# Summing over an internal line: sum rules for 6j symbols and the hyperfine centre of gravity

## Conventions

Angular momenta are measured in units of $\hbar$. The letters $a,b,c,d,p,q,x$ denote non-negative integers or half-integers, and $\alpha,\beta,\gamma,\xi$ are the projections of $a,b,c,x$. We abbreviate $\hat x=\sqrt{2x+1}$. Three momenta form a *triad* if $|a-b|\le x\le a+b$ and $a+b+x$ is an integer; $\Delta(abx)$ is 1 for a triad and 0 otherwise. A sum over a momentum runs in unit steps over the values that its triads allow.

The Clebsch–Gordan coefficients have Condon–Shortley phases. For fixed $a$ and $b$ they form a real orthogonal matrix with rows $(\alpha,\beta)$ and columns $(x,\xi)$. They define the 3j symbols through

$$\langle a\alpha\,b\beta|x\xi\rangle=(-1)^{a-b+\xi}\,\hat x\begin{pmatrix}a&b&x\\ \alpha&\beta&-\xi\end{pmatrix}.\tag{1}$$

Exchanging two columns multiplies a 3j symbol by $(-1)^{a+b+x}$.

A *graph* records a product of such symbols. A *node* is a 3j symbol and has three legs, one for each column. Joining two legs into a *line* means summing over their common projection. A Clebsch–Gordan coefficient counts as a node that carries in addition the phase, the factor $\hat x$ and the reversed projection of (1). To give "parallel" and "crossed" a meaning, lay the line $x$ horizontally, and at each end put the leg of the first column above the leg of the second.

## Problem 1. Delete a line

Two nodes, both in the order $(a,b,x)$, are joined by the line $x$. Sum this graph over $x$ with the weight $2x+1$, and state when the result can be used inside a larger graph.

**Solution.** Rename $\xi$ as $-\xi$ and replace both 3j symbols by Clebsch–Gordan coefficients. Each brings a factor $1/\hat x$, and together these cancel the weight. Each also brings the sign $(-1)^{a-b+\xi}$. The exponent is an integer, so the two signs multiply to 1.

> **Predict.** What remains is $\sum_{x\xi}\langle a\alpha\,b\beta|x\xi\rangle\langle a\alpha'\,b\beta'|x\xi\rangle$. Which property of the matrix of coefficients evaluates it?

It is the scalar product of two rows of an orthogonal matrix. Hence

$$\sum_{x\xi}(2x+1)\begin{pmatrix}a&b&x\\ \alpha&\beta&\xi\end{pmatrix}\begin{pmatrix}a&b&x\\ \alpha'&\beta'&\xi\end{pmatrix}=\delta_{\alpha\alpha'}\delta_{\beta\beta'}.\tag{2}$$

The line $x$ and its two nodes have disappeared. The upper leg $a$ continues into the upper leg $a$, and the lower leg $b$ into the lower leg $b$: the rejoining is *parallel*. For the coupled states $|(ab)x\xi\rangle=\sum_{\alpha\beta}\langle a\alpha\,b\beta|x\xi\rangle\,|a\alpha\rangle|b\beta\rangle$ the same statement reads

$$\sum_{x\xi}|(ab)x\xi\rangle\langle(ab)x\xi|=1.\tag{3}$$

Equation (2) holds for each choice of the four free projections, so we may multiply it by any factor independent of $x$ and $\xi$ and sum over those projections. It therefore applies inside a larger graph if $x$ occurs on a single line, has the weight $2x+1$, runs over its full range, and ends on two nodes that carry the same pair $a,b$ in the same order.

As a first use, set $\alpha'=\alpha$, $\beta'=\beta$ and sum over both. Each of the $2x+1$ normalised columns belonging to a given $x$ contributes 1, so

$$\sum_x(2x+1)=(2a+1)(2b+1).\tag{4}$$

## Problem 2. Delete a line that carries a sign

Give the second node the order $(b,a,x)$. Find the weight that now deletes the line. Then test whether that weight gives a product of Kronecker deltas when neither node is reversed.

**Solution.** Restoring the order $(a,b,x)$ at the second node costs the sign $(-1)^{a+b+x}$, which depends on $x$.

> **Predict.** What must the weight contain to cancel this sign, and where does the upper left leg end afterwards?

The weight must contain the same sign, whose square is 1. Equation (2) then gives

$$\sum_{x\xi}(-1)^{a+b+x}(2x+1)\begin{pmatrix}a&b&x\\ \alpha&\beta&\xi\end{pmatrix}\begin{pmatrix}b&a&x\\ \beta'&\alpha'&\xi\end{pmatrix}=\delta_{\alpha\alpha'}\delta_{\beta\beta'}.\tag{5}$$

Again $a$ joins $a$ and $b$ joins $b$. But $a$ is now the upper leg on the left and the lower leg on the right, so the rejoining is *crossed*. The part of the sign that varies in the sum is $(-1)^x$; the constant $a+b$ makes the exponent an integer.

To write this for states, keep each momentum attached to its own subsystem, whatever the order of coupling. Exchanging $a$ and $b$ in (1) gives the sign $(-1)^{a+b+x}$ from the 3j symbol and $(-1)^{2(b-a)}=(-1)^{2x}$ from the prefactor. Thus

$$|(ba)x\xi\rangle=(-1)^{a+b-x}|(ab)x\xi\rangle,\tag{6}$$

and (3) becomes

$$\sum_{x\xi}(-1)^{a+b-x}|(ab)x\xi\rangle\langle(ba)x\xi|=1.\tag{7}$$

Now keep the weight of (5) but give both nodes the order of (2). If $a=b$, renaming the primed projections in (5) shows that the sum is $\delta_{\alpha\beta'}\delta_{\beta\alpha'}$, the exchange of the two projections. For unequal momenta take $a=3/2$, $b=1$, $\alpha=\alpha'=3/2$ and $\beta=\beta'=0$. The contributing values are $x=3/2$ and $5/2$, with squared Clebsch–Gordan coefficients $3/5$ and $2/5$ and signs $+$ and $-$. The sum is $1/5$, which no product of Kronecker deltas can equal. The sign and the order of the nodes must therefore be checked together before a line is deleted.

## Problem 3. Build a tetrahedron

Couple $a,b,c$ to a total $d$ with projection $\mu$ in two ways:

$$|X_x\rangle=|(ab)x,c;d\mu\rangle,\qquad|P_p\rangle=|a,(bc)p;d\mu\rangle.$$

A state with a failed triad is taken as zero. With the integer $s=a+b+c+d$, the 6j symbol is defined by the real overlap

$$\langle X_x|P_p\rangle=(-1)^s\,\hat x\hat p\begin{Bmatrix}a&b&x\\c&d&p\end{Bmatrix}.\tag{8}$$

Take as known its tetrahedral symmetry: it is unchanged by any permutation of its columns, and by exchanging the upper and lower entries in two columns at once. Describe the graph of (8), and evaluate a symbol with one zero entry.

**Solution.** The state $X_x$ contains the nodes $(abx)$ and $(xcd)$, and $P_p$ contains $(bcp)$ and $(apd)$. Taking the overlap joins the legs $a$, $b$ and $c$. The overlap does not depend on $\mu$, because the same lowering operator, with the same normalising factor, takes both states from $\mu$ to $\mu-1$. We may therefore average over $\mu$, which joins the two legs $d$.

> **Predict.** There are four nodes and six lines. How many lines does each pair of nodes share?

Each pair shares one line, so the graph is a tetrahedron. The symbol vanishes unless all four nodes are triads.

Now set $c=0$, which forces $d=x$ and $p=b$. Coupling to zero has the coefficient 1, so both states equal $|(ab)x\mu\rangle$ and their overlap is 1. Equation (8) gives

$$\begin{Bmatrix}a&b&x\\0&x&b\end{Bmatrix}=\frac{(-1)^{a+b+x}}{\hat b\hat x}\,\Delta(abx).$$

Rename $(a,b,x)$ as $(x,a,b)$ and move the first column to the end:

$$\begin{Bmatrix}a&b&x\\b&a&0\end{Bmatrix}=\frac{(-1)^{a+b+x}}{\hat a\hat b}\,\Delta(abx).\tag{9}$$

## Problem 4. Bring $x$ onto a single line

Let $U$ and $V$ be states of the three subsystems, independent of $x$, both with total momentum $d$ and projection $\mu$. Evaluate $\sum_x\langle U|X_x\rangle\langle X_x|V\rangle$ by deleting lines.

**Solution.** The momentum $x$ occurs on two lines, one in each factor, so the conditions of Problem 1 are not yet met. The two factors must first be joined into one graph.

> **Predict.** In $X_x$, replace $d,\mu$ by $d',\mu'$ and sum over both. Does the product change?

It does not. States of different total momentum or projection are orthogonal, so each added term is zero. But $d'$ now lies on a single line between two nodes that carry the same pair $x,c$ in the same order, and its weight is supplied by the Clebsch–Gordan coefficients. Rule (3), applied to this pair, deletes it:

$$\langle U|X_x\rangle\langle X_x|V\rangle=\sum_{\xi\gamma}\langle U|(ab)x\xi;c\gamma\rangle\langle(ab)x\xi;c\gamma|V\rangle.$$

Here $|(ab)x\xi;c\gamma\rangle$ is the product of $|(ab)x\xi\rangle$ and $|c\gamma\rangle$. Both nodes $(xcd)$ are gone, and $x$ runs on a single line between two nodes $(abx)$. A second use of (3) deletes that line, and the sum over $\gamma$ is the identity on subsystem $c$. Hence

$$\sum_x\langle U|X_x\rangle\langle X_x|V\rangle=\langle U|V\rangle.\tag{10}$$

If the second factor contains $|X'_x\rangle=|(ba)x,c;d\mu\rangle$, the first step is unchanged and the second uses the crossed rule (7):

$$\sum_x(-1)^{a+b-x}\langle U|X_x\rangle\langle X'_x|V\rangle=\langle U|V\rangle.\tag{11}$$

## Problem 5. The parallel sum: orthogonality

Sum, with the weight $2x+1$, the product of two 6j symbols that have the same entries $a,b,x,c,d$ and the last entries $p$ and $q$.

**Solution.** Choose $U=P_p$ and $V=P_q$ in (10). By (8), the two overlaps supply $(-1)^{2s}=1$, the constant $\hat p\hat q$ and the weight $\hat x^2=2x+1$.

> **Predict.** After the deletion, the nodes $(bcp)$ and $(bcq)$ share both lines $b$ and $c$. What does this imply for $p$ and $q$?

The sum over $\beta$ and $\gamma$ is the scalar product of two columns of the Clebsch–Gordan matrix, so it vanishes unless $p=q$. For $p=q$ the state is normalised, provided its two triads hold. Thus $\langle P_p|P_q\rangle=\delta_{pq}\Delta(bcp)\Delta(adp)$, and division by $\hat p\hat q$ gives

$$\sum_x(2x+1)\begin{Bmatrix}a&b&x\\c&d&p\end{Bmatrix}\begin{Bmatrix}a&b&x\\c&d&q\end{Bmatrix}=\frac{\delta_{pq}}{2p+1}\,\Delta(bcp)\Delta(adp).\tag{12}$$

This is the orthogonality relation of the 6j symbols.

## Problem 6. The crossed sum: Racah's rule

Exchange $c$ and $d$ in the second symbol of (12), insert the sign $(-1)^{p+q+x}$, and evaluate the sum.

**Solution.** Assume the triads $(bcp)$, $(adp)$, $(acq)$ and $(bdq)$, since otherwise each term is zero. Introduce a third coupling scheme, $|Q_q\rangle=|b,(ac)q;d\mu\rangle$. Definition (8) with $a$ and $b$ exchanged, followed by an exchange of the first two columns, gives

$$\langle X'_x|Q_q\rangle=(-1)^s\,\hat x\hat q\begin{Bmatrix}a&b&x\\d&c&q\end{Bmatrix}.$$

With $U=P_p$ and $V=Q_q$, equation (11) becomes

$$\hat p\hat q\sum_x(-1)^{a+b-x}(2x+1)\begin{Bmatrix}a&b&x\\c&d&p\end{Bmatrix}\begin{Bmatrix}a&b&x\\d&c&q\end{Bmatrix}=\langle P_p|Q_q\rangle.$$

> **Predict.** The surviving nodes are $(bcp)$, $(apd)$, $(acq)$ and $(bqd)$. Do they give a Kronecker delta again?

This time each pair of nodes shares one line, so they form another tetrahedron. To bring it to the form (8), reverse one node in each state with (6):

$$|Q_q\rangle=(-1)^{b+q-d}|(ac)q,b;d\mu\rangle,\qquad|P_p\rangle=(-1)^{b+c-p}|a,(cb)p;d\mu\rangle.$$

Definition (8) with $b$ and $c$ exchanged then yields

$$\langle P_p|Q_q\rangle=(-1)^n\,\hat p\hat q\begin{Bmatrix}a&c&q\\b&d&p\end{Bmatrix},$$

where $n=(b+q-d)+(b+c-p)+s=a+3b+2c+q-p$. Cancel $\hat p\hat q$ and move $(-1)^n$ into the sum. Both $n$ and $a+b-x$ are integers, so the combined sign is fixed by their difference,

$$n-(a+b-x)=p+q+x+2(b+c-p).$$

The last term is even because $(bcp)$ is a triad. Therefore

$$\sum_x(-1)^{p+q+x}(2x+1)\begin{Bmatrix}a&b&x\\c&d&p\end{Bmatrix}\begin{Bmatrix}a&b&x\\d&c&q\end{Bmatrix}=\begin{Bmatrix}a&c&q\\b&d&p\end{Bmatrix}.\tag{13}$$

The right side contains the four triads that we assumed, so (13) also holds, as $0=0$, when one of them fails.

To compare the two rules, take $a=b=c=d=1/2$ and $p=q=0$. By (9), each symbol in the sums is $-1/2$ for $x=0$ and $+1/2$ for $x=1$. The parallel sum is $1/4+3/4=1$, as (12) requires. The crossed sum is $1/4-3/4=-1/2$, which is the symbol on the right of (13).

## Problem 7. Sums over a single symbol

Consider the two symbols with upper row $a,b,x$ and lower rows $b,a,k$ and $a,b,q$, where $k$ is a non-negative integer. Sum the first with the weight $(-1)^{a+b+x}(2x+1)$ and the second with the weight $2x+1$.

**Solution.** In both tetrahedra the line $x$ already ends on two nodes that carry $a$ and $b$. In the first, the other nodes are $(aak)$ and $(bbk)$. Deleting $x$ leaves a loop $a$ and a loop $b$, connected by the line $k$.

> **Predict.** For which $k$ can this graph be non-zero? Compare the sign in the weight with (9).

By (9), that sign is $\hat a\hat b$ times a 6j symbol with last entry zero. The sum is therefore $\hat a\hat b$ times the orthogonality sum (12) with $c=b$, $d=a$, $p=k$ and $q=0$:

$$\sum_x(-1)^{a+b+x}(2x+1)\begin{Bmatrix}a&b&x\\b&a&k\end{Bmatrix}=\delta_{k0}\sqrt{(2a+1)(2b+1)}.\tag{14}$$

The two loops give zero unless the line between them carries zero momentum.

In the second tetrahedron, deleting $x$ leaves two nodes joined by the three lines $a,b,q$. To fix its value, put $c=b$, $d=a$ and $p=0$ in (13) and use (9) on both sides. If $(abq)$ is a triad, the common factor $(-1)^{a+b+q}/(\hat a\hat b)$ cancels and leaves $(-1)^{2x}$ inside the sum. Both $2x$ and $2q$ have the parity of $2a+2b$, so

$$\sum_x(2x+1)\begin{Bmatrix}a&b&x\\a&b&q\end{Bmatrix}=(-1)^{2q}\,\Delta(abq).\tag{15}$$

## Problem 8. The centre of gravity of a hyperfine multiplet

A nuclear spin $I$ and an electronic momentum $J$ couple to $F$. There is no external field, and the interaction is treated in first order, within the $(2I+1)(2J+1)$ states of one fine-structure level. Write it as a Hermitian sum of scalar products of nuclear and electronic tensors of integer rank $k$:

$$H=\sum_k\sum_{\nu=-k}^{k}(-1)^\nu N^{(k)}_\nu T^{(k)}_{-\nu}.$$

Reduced matrix elements are defined by the Wigner–Eckart theorem in the form

$$\langle jm|T^{(k)}_\nu|jm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j\\-m&\nu&m'\end{pmatrix}\langle j\|T^{(k)}\|j\rangle.$$

The theorem on scalar products of tensors acting on different subsystems then gives the shift of the level $F$:

$$E_F=\sum_kG_k\,u_k(F),\qquad u_k(F)=(-1)^{I+J+F}\begin{Bmatrix}I&J&F\\J&I&k\end{Bmatrix}.\tag{16}$$

Here $G_k=\langle I\|N^{(k)}\|I\rangle\langle J\|T^{(k)}\|J\rangle$ is independent of $F$, and the triads $(IIk)$ and $(JJk)$ restrict $k$ to $0\le k\le\min(2I,2J)$. Find the mean shift over all states, express $G_k$ through the shifts, and find the variance.

**Solution.** The level $F$ contains $2F+1$ states, and by (4) these numbers add up to $(2I+1)(2J+1)$. The mean over all states, called the *centre of gravity*, is

$$\bar E=\frac{\sum_F(2F+1)E_F}{(2I+1)(2J+1)}.$$

> **Predict.** The degeneracy is the weight of a line $F$. Which ranks survive the sum?

Equation (14) with $a=I$, $b=J$ and $x=F$ reads

$$\sum_F(2F+1)\,u_k(F)=\delta_{k0}\,\hat I\hat J.\tag{17}$$

Hence $\bar E=G_0/(\hat I\hat J)$. By (9), $u_0(F)=1/(\hat I\hat J)$ for each $F$, so $\bar E$ is the common shift caused by rank zero. Each rank $k\ge1$ separately leaves the centre of gravity unchanged, whatever its strength.

For the inversion, note that the signs cancel in a product of two functions $u_k$. For ranks in the allowed range, (12) becomes

$$\sum_F(2F+1)\,u_k(F)\,u_{k'}(F)=\frac{\delta_{kk'}}{2k+1}.$$

Multiplying (16) by $(2F+1)u_{k'}(F)$ and summing over $F$ thus selects one rank:

$$G_k=(2k+1)\sum_F(2F+1)\,u_k(F)\,E_F.\tag{18}$$

The same orthogonality removes the cross terms from the square of $E_F-\bar E=\sum_{k\ge1}G_ku_k(F)$. The variance is

$$\sigma^2=\frac{\sum_F(2F+1)(E_F-\bar E)^2}{(2I+1)(2J+1)}=\frac{1}{(2I+1)(2J+1)}\sum_{k\ge1}\frac{G_k^2}{2k+1}.\tag{19}$$

## Problem 9. A model of the Cs $6p_{3/2}$ level

The label $6p_{3/2}$ fixes $J=3/2$. From here on, energies are divided by Planck's constant and quoted as frequencies. Define the dipole, quadrupole and octupole constants $A$, $B$, $C$ by requiring that ranks 1, 2 and 3 contribute $AIJ$, $B/4$ and $C$ to the level $F=I+J$.

Assume a nuclear spin $I$ = 3.5 and the round values $A$ = 50 MHz, $B$ = −0.5 MHz and $C$ = 0.001 MHz. These are assumed parameters, and the frequencies that follow belong to this model. Find the levels relative to their centre of gravity, and compare that centre with the unweighted mean of the levels.

**Solution.** The triad $(IJF)$ allows $F=2,3,4,5$, with $5,7,9,11$ states, or 32 in all. Since $\min(2I,2J)=3$, the three constants cover all ranks that can split the level. With $w_k(F)=u_k(F)/u_k(5)$, equation (16) becomes

$$E_F-\bar E=AIJ\,w_1(F)+\frac B4\,w_2(F)+C\,w_3(F).$$

Evaluating the 6j symbols gives the following table.

| $F$ | $2F+1$ | $w_1$ | $w_2$ | $w_3$ | $E_F-\bar E$ (MHz) |
|---|---|---|---|---|---|
| 2 | 5 | -1.2857 | 2.1429 | -4.7143 | -337.773 |
| 3 | 7 | -0.7143 | -0.7143 | 7.8571 | -187.403 |
| 4 | 9 | 0.0476 | -1.8571 | -4.7143 | 12.727 |
| 5 | 11 | 1 | 1 | 1 | 262.376 |

By (17), each of the last four columns sums to zero when weighted with $2F+1$.

The dipole column can be checked without 6j symbols. By the Wigner–Eckart theorem, the two rank-one tensors are proportional to $\mathbf I$ and $\mathbf J$ within the level, so their term is $A\,\mathbf I\cdot\mathbf J$, with eigenvalues

$$\frac A2\,[F(F+1)-I(I+1)-J(J+1)].$$

For $F=2,3,4,5$ these are $A/4$ times $-27,-15,1,21$, and $5(-27)+7(-15)+9(1)+11(21)=0$.

> **Predict.** If the four levels are averaged with equal weights, does the result lie above or below $\bar E$?

It lies below, because in this model the higher levels contain more states and equal weights count them too little. The dipole term contributes $-5A/4$ to the unweighted mean. With all three ranks, that mean lies 62.518 MHz below the centre of gravity.

The figure compares the unweighted mean of the four levels with their centre of gravity, the zero of the vertical axis, as $A$ varies at fixed $B$ = −0.5 MHz and $C$ = 0.001 MHz. The levels fan out linearly, and by (17) their shifts cancel at every $A$ when weighted with $2F+1$. The unweighted mean instead falls with the slope $-5/4$; the vertical line marks the model value $A$ = 50 MHz.

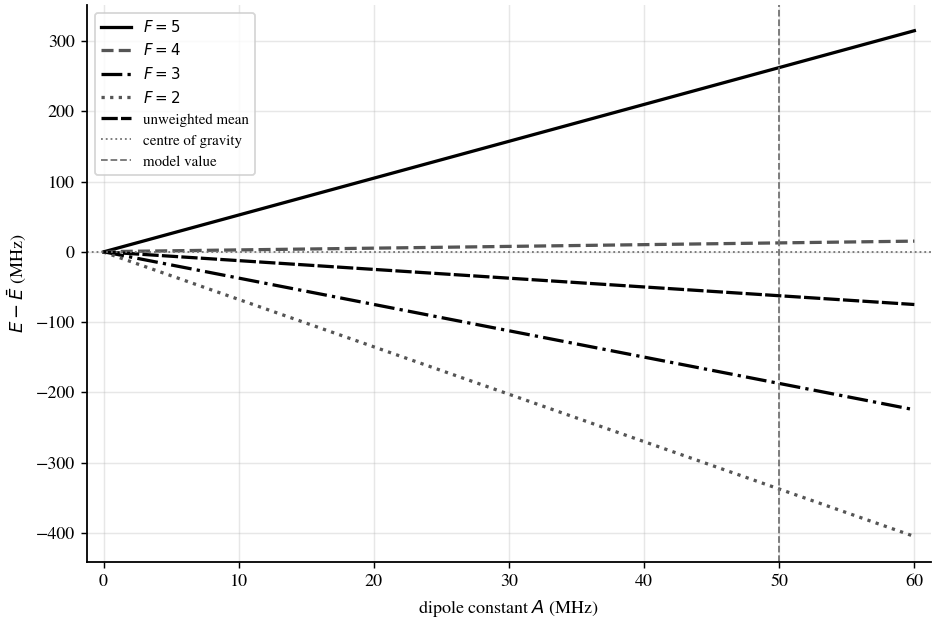

## Problem 10. Locate the centre from the intervals

For the same model, suppose that you know just the intervals $D_F=E_F-E_{F-1}$. They are $D_3$ = 150.370 MHz, $D_4$ = 200.130 MHz and $D_5$ = 249.649 MHz. Recover the three constants and the spread $\sigma$, and find the distance from the level $F=5$ to the centre of gravity.

**Solution.** The intervals fix the levels relative to the top one:

$$E_4-E_5=-D_5,\qquad E_3-E_5=-(D_4+D_5),\qquad E_2-E_5=-(D_3+D_4+D_5).$$

> **Predict.** Equation (18) contains the shifts $E_F$ themselves. Does the unknown value of $E_5$ matter?

For $k\ge1$ it does not: by (17), a constant added to all shifts drops out of (18). We may insert $E_F-E_5$ in place of $E_F$. The definitions of the constants then give

- $A=G_1u_1(5)/(IJ)$ = 50.000 MHz,
- $B=4G_2u_2(5)$ = -0.500 MHz,
- $C=G_3u_3(5)$ = 0.001 MHz,

which are the assumed values. Inserting the same $G_k$ in (19) gives $\sigma$ = 221.85 MHz, equal to the root-mean-square shift of the 32 states in the table.

For the centre, subtract the definition of $\bar E$ from $E_5$. Each interval is counted once for each state below it: $D_3$ for 5 states, $D_4$ for $5+7$ and $D_5$ for $5+7+9$. Hence

$$E_5-\bar E=\frac{5D_3+12D_4+21D_5}{32}=\frac{21}{4}A+\frac B4+C,\tag{20}$$

where the second form is the row $F=5$ of Problem 9. Both forms give 262.376 MHz. The centre of gravity of the model Cs $6p_{3/2}$ multiplet lies this far below the level $F=5$, between the levels $F=3$ and $F=4$ and 12.727 MHz below the latter. By (17), it is the position at which all four levels coincide when $A$, $B$ and $C$ are set to zero at fixed $G_0$.